# Effective delay from pinhole-initiated etching

## The statement and its terms

**What is being averaged.** A copper film is to survive while an etching vapour removes another material, the target. The copper, called the stop film, is flat, has thickness $d$ and carries an organic monolayer, the skin, which keeps the vapour off. The skin leaks at pinholes, and from $t=0$, when the vapour is admitted, it retreats from each of them. The depth $z$ of copper lost then differs from place to place. The mean loss $h(t)=\langle z\rangle$ is the depth at a fixed point, averaged over all arrangements of the pinholes. When the statistics are the same at every point, $h$ is also the expected volume lost per unit area of any patch, because averaging commutes with integration over the patch.

**Four premises define the model.**

1. The pinholes are points, all present at $t=0$, placed at random on an unbounded plane with $n$ of them per unit area.
2. Each opens into a disc of radius $vt$, with one constant speed $v$. The skin is gone on the union of the discs and does not heal.
3. Covered copper is not etched. Uncovered copper recedes at a constant rate $r$ from the moment of exposure, with depth measured perpendicular to the original surface.
4. The film is not pierced: $rt\le d$. The limit of late times is taken for a film of unlimited thickness.

**What "random" has to mean.** Place $N$ pinholes independently and uniformly in an area $A$. Let $N$ and $A$ grow at fixed $N/A=n$, with the boundary receding from the region of interest. The limit is the homogeneous Poisson pattern, and it is the meaning of premise 1. A value of $n$ does not by itself fix the delay, as a comparison with a lattice will show.

**The claim.** Under these premises

$$h(t)=r\left[t-\frac{\operatorname{erf}\left(\sqrt{\pi n}\,vt\right)}{2v\sqrt n}\right],\qquad \operatorname{erf}x=\frac{2}{\sqrt\pi}\int_0^x e^{-y^2}\,dy. \tag{1}$$

With the abbreviations

$$\tau=\frac{1}{2v\sqrt n},\qquad x=\sqrt{\pi n}\,vt=\frac{\sqrt\pi}{2}\,\frac{t}{\tau}, \tag{2}$$

this reads $h=r(t-\tau\operatorname{erf}x)$. At late times it approaches the straight line $r(t-\tau)$. The effective delay $\tau$ is the intercept of that line on the time axis; its intercept on the loss axis is $-r\tau$.

**What dimensions already give.** The opening of the skin involves $n$ and $v$ but not $r$. The length that can be made from $n$ is $n^{-1/2}$, so a time that characterises the opening is a pure number times $1/(v\sqrt n)$. A derivation has to supply that number, $1/2$, and the shape of the curve.

## First derivation: stand at one point and wait

**The method.** Solve the history of a single point for a given arrangement of pinholes, and average over arrangements afterwards. No differential equation is needed.

**Why one pinhole decides.** A pinhole at distance $\rho$ from the chosen point uncovers it at time $\rho/v$. All discs start together and grow equally fast, so the first to arrive belongs to the nearest pinhole. Call its distance $R$. Discs that arrive later change nothing, since premise 3 makes no distinction between a point covered by one disc and a point covered by several. The opening time $T$ and the local depth are therefore

$$T=\frac Rv,\qquad z=r\max(0,\,t-T)=r\left[t-\min(T,t)\right]. \tag{3}$$

Around an isolated pinhole this is a conical pit of radius $vt$ and depth $rt$. Where pits meet, the surface follows the deepest of the cones. Taking the nearest pinhole has thus dealt with every overlap.

**Where the Gaussian comes from.** The statement $R>\rho$ says that the circle of radius $\rho$ about the point contains no pinhole. One pinhole misses that circle with probability $1-\pi\rho^2/A$. The $N$ pinholes are independent, so their probabilities multiply:

$$P(R>\rho)=\lim_{N\to\infty}\left(1-\frac{\pi n\rho^2}{N}\right)^{N}=e^{-\pi n\rho^2}. \tag{4}$$

The square in the exponent is the area of a circle; no diffusion is involved. The probability density of $R$ is minus the derivative of (4):

$$p(\rho)=2\pi n\rho\,e^{-\pi n\rho^2}. \tag{5}$$

Its two factors are the expected number of pinholes in a thin ring, per unit width, and the probability that the interior of the ring is empty.

**The average, with its upper limit.** Points with $R>vt$ are still covered and contribute zero. They remain part of the average, so $p$ is not renormalised to the open points:

$$h=\int_0^{vt} r\left(t-\frac{\rho}{v}\right)p(\rho)\,d\rho .$$

Put $y=\sqrt{\pi n}\,\rho$. Then $p\,d\rho=2y\,e^{-y^2}dy$, the upper limit becomes $x$, and

$$h=\frac{r}{v\sqrt{\pi n}}\int_0^x (x-y)\,2y\,e^{-y^2}\,dy. \tag{6}$$

**The two integrals.** The part proportional to $x$ is elementary:

$$x\int_0^x 2y\,e^{-y^2}dy=x-x\,e^{-x^2}.$$

In the other part, write $2y^2e^{-y^2}$ as $y$ times the derivative of $-e^{-y^2}$ and integrate by parts:

$$\int_0^x 2y^2e^{-y^2}dy=-x\,e^{-x^2}+\frac{\sqrt\pi}{2}\operatorname{erf}x .$$

On subtraction the two terms $x\,e^{-x^2}$ cancel, which is why no bare exponential survives in the result:

$$h=\frac{r}{v\sqrt{\pi n}}\left[x-\frac{\sqrt\pi}{2}\operatorname{erf}x\right].$$

The first term is $rt$. In the second, the $\sqrt\pi$ from the definition of the error function cancels the one in the prefactor and leaves $r\operatorname{erf}x/(2v\sqrt n)$. This is (1).

**The delay without the error function.** Average the last form of (3) as it stands:

$$h=r\left[t-\langle\min(T,t)\rangle\right].$$

As $t$ grows, $\min(T,t)$ rises to $T$. By the monotone convergence theorem its mean rises to $\langle T\rangle$. Whenever that mean is finite, $h$ approaches $r(t-\langle T\rangle)$, and

$$\text{delay}=\langle T\rangle=\frac{\langle R\rangle}{v}. \tag{7}$$

For the density (5),

$$\langle R\rangle=\frac{1}{\sqrt{\pi n}}\int_0^\infty 2y^2e^{-y^2}dy=\frac{1}{2\sqrt n},$$

so the delay is $\tau$. The factor $1/2$ now has a meaning: the mean distance from a point of the surface to its nearest pinhole is half of $n^{-1/2}$.

## Second derivation: follow the edge of the skin

**The method.** Average first, and evolve the averages in time. Let $\theta(t)$ be the mean fraction of the surface that is open. Let $L(t)$ be the mean length, per unit area, of the edge between open and covered surface. Three relations connect $h$, $\theta$ and $L$. None of them uses the nearest distance or the probability (4).

**First relation: volume is lost through open area.** During $dt$ each open element of the surface deepens by $r\,dt$, whatever its age, and each covered element stays as it is. Hence

$$\frac{dh}{dt}=r\theta,\qquad h(0)=0. \tag{8}$$

Here $\theta$ counts area projected on the original plane. The sloping walls of the pits need no extra factor, because premise 3 defines $r$ as a rate perpendicular to that plane.

**Second relation: area is opened by edge.** The edge consists of circular arcs. Each moves along its normal at speed $v$ and sweeps a strip of width $v\,dt$. Near a corner where two arcs meet, their strips overlap in a patch whose length and width both shrink with $dt$, so the patch drops out of the derivative. Thus

$$\frac{d\theta}{dt}=vL,\qquad \theta(0)=0. \tag{9}$$

The initial value is zero because points have no area.

**Third relation: how much of each circle is edge.** Draw the full circle of radius $vt$ around each pinhole, including the parts that run through ground already open. The length drawn per unit area is $2\pi nvt$. An element of one circle belongs to the edge if no other disc covers it, so we need the probability of that event.

**The step that needs independence.** An element of a circle is not an arbitrary point: it is known to have a pinhole at distance $vt$. But the other $N-1$ pinholes were placed without regard to that one, and $(N-1)/A$ tends to $n$ just as $N/A$ does. Seen from a chosen pinhole, the others therefore form the same Poisson pattern as the whole. This is Slivnyak's theorem. They leave the element uncovered with the same probability as any fixed point, namely $1-\theta$, and

$$L=2\pi nvt\,(1-\theta). \tag{10}$$

The function $\theta$ is still unknown at this stage. Equation (10) closes the system by expressing $L$ through it.

**Solving for the open fraction.** Insert (10) in (9):

$$\frac{d\theta}{dt}=2\pi nv^2t\,(1-\theta).$$

The variables separate, $-d\ln(1-\theta)=2\pi nv^2t\,dt$, and the initial condition gives

$$\theta(t)=1-e^{-\pi nv^2t^2}=1-e^{-x^2}. \tag{11}$$

This is the Kolmogorov–Johnson–Mehl–Avrami law for discs that all start at once. The exponent $x^2$ is the summed area of the discs per unit area, with overlaps counted repeatedly. It grows without bound, while $\theta$ stays below one.

**Solving for the loss.** Insert (11) in (8) and integrate:

$$h=r\left[t-\int_0^t e^{-\pi nv^2s^2}\,ds\right].$$

With $y=\sqrt{\pi n}\,vs$ the remaining integral is

$$\frac{1}{v\sqrt{\pi n}}\int_0^x e^{-y^2}dy=\frac{\operatorname{erf}x}{2v\sqrt n},$$

and (1) follows for the second time.

**The delay as protection accumulated.** Bare copper would lose $rt$. The skin saves copper at the rate $r(1-\theta)$, so its total saving, divided by $r$, is

$$\text{delay}=\int_0^\infty\left[1-\theta(t)\right]dt=\frac{1}{2v\sqrt n}. \tag{12}$$

In the long run the leaky skin saves as much copper as a perfect skin would that vanished all at once at time $\tau$.

**Where the two routes meet.** A point is open at time $t$ when $T\le t$, so $\theta(t)=P(R\le vt)$. Equations (4) and (11), obtained separately, agree with this identity. Differentiating it gives $L(t)=p(vt)$, which agrees with (5) and (10): the edge length per unit area is the density of nearest distances. Equations (8) and (9) also give $d^2h/dt^2=rvL$. The loss curve is therefore convex, and its second derivative is greatest when the edge is longest. Since $L$ is proportional to $x\,e^{-x^2}$, that happens at $x^2=1/2$, or $t=\sqrt{2/\pi}\,\tau$.

## Reading the result

**Copper is lost during the delay.** For $a\ge0$ one has $a-a^2/2\le1-e^{-a}\le a$. Apply this to (11) and integrate (8):

$$\left(1-\frac{3x^2}{10}\right)h_0\le h\le h_0,\qquad h_0=\frac{\pi}{3}\,nv^2r\,t^3. \tag{13}$$

The loss starts at once, as the cube of time. The upper bound $h_0$ is $n$ times the volume of a cone of radius $vt$ and depth $rt$, which is what the pits would remove if they did not overlap. At $t=\tau$ the open fraction is already $1-e^{-\pi/4}$, or 0.544, and the mean loss is 0.210 times $r\tau$.

**The line lies below the curve.** With $\operatorname{erfc}x=1-\operatorname{erf}x$, equation (1) gives

$$h-r(t-\tau)=r\tau\operatorname{erfc}x>0. \tag{14}$$

Replacing the curve by its late-time line underestimates the loss at every finite time, by an amount that falls to zero.

**A tangent drawn too early gives too short a delay.** The tangent at time $t$ has slope $r\theta$ and meets the time axis at

$$t_a=t-\frac{h}{r\theta}=\frac{\tau\operatorname{erf}x-t\,e^{-x^2}}{1-e^{-x^2}}. \tag{15}$$

By (3), $h$ equals $r\theta$ times the mean of $t-T$ over the open points. Hence $t_a$ is the mean opening time of the points that have opened so far. The points still to open have later times than any of these, so $t_a$ rises towards $\tau$ from below.

**The delay leaves a roughness behind.** By (3), the variance of the depth tends to $r^2$ times the variance of $T$. The density (5) gives $\langle R^2\rangle=1/(\pi n)$, so the standard deviation of the depth tends to

$$\sigma=\frac rv\sqrt{\frac{1}{\pi n}-\frac{1}{4n}}=r\tau\sqrt{\frac4\pi-1}. \tag{16}$$

This is 0.523 times the mean thickness saved, $r\tau$. Open points all recede at the same rate, so the differences between them persist.

**What the skin does for selectivity.** Let the target etch at a constant rate $r_T$ from $t=0$. Define the selectivity as target thickness removed divided by mean copper loss, and let $S_0=r_T/r$ be its value for bare copper. Then

$$S(t)=\frac{r_Tt}{h}=\frac{S_0}{1-(\tau/t)\operatorname{erf}x}. \tag{17}$$

By (8), the denominator is the time average of $\theta$ up to $t$, which rises from zero to one. So $S$ falls steadily towards $S_0$. At early times (13) gives $S\simeq12S_0\tau^2/(\pi t^2)$. The gain $S/S_0$ is a function of $t/\tau$, and keeping it fixed over an etch twice as long requires half the speed $v$ or a quarter of the density $n$. Because $n$ and $v$ enter (1) through the product $v\sqrt n$, a curve of mean loss cannot determine them separately.

**A model in numbers.** Assume a pinhole density of 10¹⁰ cm$^{-2}$, an opening speed of 0.5 nm/s, a copper etch rate of 0.05 nm/s and a target etch rate of 0.5 nm/s. Take a film 30 nm thick. The results belong to this model and are not properties of copper or of a particular monolayer.

The mean nearest distance is 50 nm and the delay is 100 s. The skin saves 5 nm of copper in the long run and leaves a roughness $\sigma$ of 2.61 nm. The bare selectivity is 10. Premise 4 holds up to 600 s, which covers all the times in the table.

| $t$ (s) | $\theta$ | $h$ (nm) | $r(t-\tau)$ (nm) | $t_a$ (s) | $S$ |
|---|---|---|---|---|---|
| 40 | 0.1181 | 0.0807 | −3 | 26.3 | 248 |
| 80 | 0.3951 | 0.580 | −1 | 50.6 | 68.9 |
| 160 | 0.8661 | 3.22 | 3 | 85.5 | 24.8 |
| 320 | 0.9997 | 11.0 | 11 | 99.9 | 14.5 |

**Spending a loss allowance.** Suppose that a mean loss of 1 nm is allowed. Solving (1) gives an etch time of 98.1 s. The straight line would permit 120 s, by which time the mean loss is 1.66 nm. The allowance is overrun, as (14) requires.

The plot below shows the mean loss (1) for the model, with $r$ = 0.05 nm/s and $\tau$ = 100 s, together with its two limiting forms and the loss of bare copper. The curve starts along the cubic $h_0$, falls below it as the pits overlap, and approaches the line $r(t-\tau)$, which runs 5 nm below the loss of bare copper. Because the curve approaches that line from above, it reaches the allowance of 1 nm earlier than the line does.

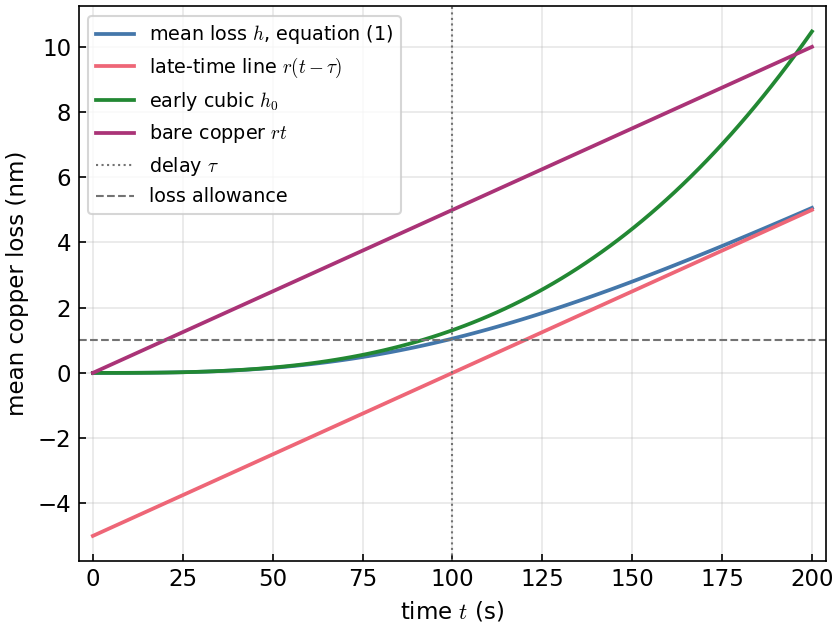

## What each route assumes

**The first route assumes that nearest means first.** Equation (3) needs a common starting time and a common speed. If a nearby pinhole appeared late, a more distant one could arrive before it, and $T$ would cease to be a function of $R$. In return for this premise the route gives the depth at each point, and with it the roughness (16).

**The first route uses independence in a single step.** That step is (4). Equations (3) and (7) hold for any pattern with homogeneous statistics and finite $\langle R\rangle$. Take a square lattice of spacing $b=n^{-1/2}$, shifted by a uniformly random offset. The chosen point is then uniformly distributed in the square cell centred on its nearest pinhole. Dividing the cell into eight equal triangles gives

$$\langle R\rangle=\frac{8}{b^2}\int_0^{\pi/4}d\varphi\int_0^{b/(2\cos\varphi)}\rho^2\,d\rho=\frac b6\left[\sqrt2+\ln\left(1+\sqrt2\right)\right].$$

The delay is 0.765 times $\tau$. At equal density, the lattice uncovers the copper sooner on average than the random pattern does.

**How far the pattern can move the delay.** The probability of finding at least one pinhole within a distance $\rho$ cannot exceed the mean number there, $\pi n\rho^2$. For any homogeneous pattern, therefore,

$$\langle R\rangle=\int_0^\infty P(R>\rho)\,d\rho\ge\int_0^{1/\sqrt{\pi n}}\left(1-\pi n\rho^2\right)d\rho=\frac{2}{3\sqrt{\pi n}}.$$

No such pattern has a delay below 0.752 times $\tau$. There is no corresponding upper bound. If the pinholes are gathered in groups of $m$ coincident points, with the groups placed at random, they act as a Poisson pattern of density $n/m$. The delay is then $\sqrt m\,\tau$.

**The second route assumes that a rim sees the average surface.** The balances (8) and (9) hold for any pattern, and so does the integral for the delay in (12). The closure (10) is where independence enters. On the square lattice, the circles do not touch before $vt=b/2$. Until then every element of every circle is edge, and $L=2\pi nvt$ without the factor $1-\theta$, although $\theta$ is positive. The closure is thus false for the lattice, and the second route would need a new expression for $L$.

**The second route does not need a common starting time.** Let further pinholes appear independently and uniformly in space and time, at a rate $J$ per unit area. Those born at time $s$ have circles of radius $v(t-s)$, so the length drawn per unit area gains the term

$$\int_0^t 2\pi v(t-s)\,J\,ds=\pi Jvt^2.$$

Births on ground already open may be included in this count. Such a disc stays inside the disc in which it was born, since both grow at speed $v$, and it contributes no edge. With these births included the pattern is Poisson in space and time, and the same independence argument gives $L=(2\pi nvt+\pi Jvt^2)(1-\theta)$. Equation (9) then integrates to

$$1-\theta=\exp\left(-\pi nv^2t^2-\frac{\pi}{3}Jv^2t^3\right). \tag{18}$$

For a skin that starts without pinholes, $n=0$, the integral in (12) gives the delay

$$\tau_J=\Gamma\left(\tfrac43\right)\left(\frac{3}{\pi Jv^2}\right)^{1/3},$$

where $\Gamma$ is the gamma function. The early loss is now $\pi Jv^2rt^4/12$. Both kinds of skin give a late straight line of slope $r$ with a positive intercept, so such a line does not establish premise 1. The early power of time, three or four, tells the two apart.

**Both routes start from points and from immediate etching.** If each pinhole has an initial radius $\rho_0$, the opening time becomes $T=\max(0,R-\rho_0)/v$. Its mean is

$$\langle T\rangle=\frac1v\int_{\rho_0}^\infty e^{-\pi n\rho^2}d\rho=\tau\operatorname{erfc}\left(\sqrt{\pi n}\,\rho_0\right). \tag{19}$$

An assumed radius of 5 nm shortens the model's delay to 90.0 s. If instead freshly uncovered copper waits a fixed time $t_i$ before it etches, $T$ is replaced by $T+t_i$ in (3). The whole loss curve shifts by $t_i$, and the intercept becomes $\tau+t_i$. Identifying a measured intercept with $1/(2v\sqrt n)$ therefore takes both $\rho_0=0$ and $t_i=0$ as premises.

**Both routes assume that copper is left to etch.** The first lets the depth (3) grow without limit, and the second counts every open point as active in (8). For a film of thickness $d$ on a support that does not etch, the depth is capped:

$$\min(z,d)=r\max(0,\,t-T)-r\max\left(0,\,t-\frac dr-T\right).$$

Each term has the form of (3), so the mean loss is

$$h_d(t)=h(t)-h\left(t-\frac dr\right), \tag{20}$$

with $h$ taken as zero for negative arguments. It coincides with (1) up to $t=d/r$ and tends to $d$ afterwards. By (14), the curve comes close to its straight line before that time, on the scale of $r\tau$, if $\operatorname{erfc}x$ is small at $t=d/r$. By (2), this is a requirement that $d$ be large compared with $r\tau$.

**The delay belongs to the mean.** A point is pierced once $T\le t-d/r$, so for $t>d/r$ the pierced fraction of the film is $\theta(t-d/r)$. At a pinhole $T=0$ and the depth is $rt$, the same as for bare copper. The first holes through the film therefore appear at $d/r$, which is 600 s in the model, whatever the values of $n$ and $v$. Lowering $n$ or $v$ lengthens the delay of the mean loss and slows the growth of the pierced area, and it leaves the time of first piercing unchanged.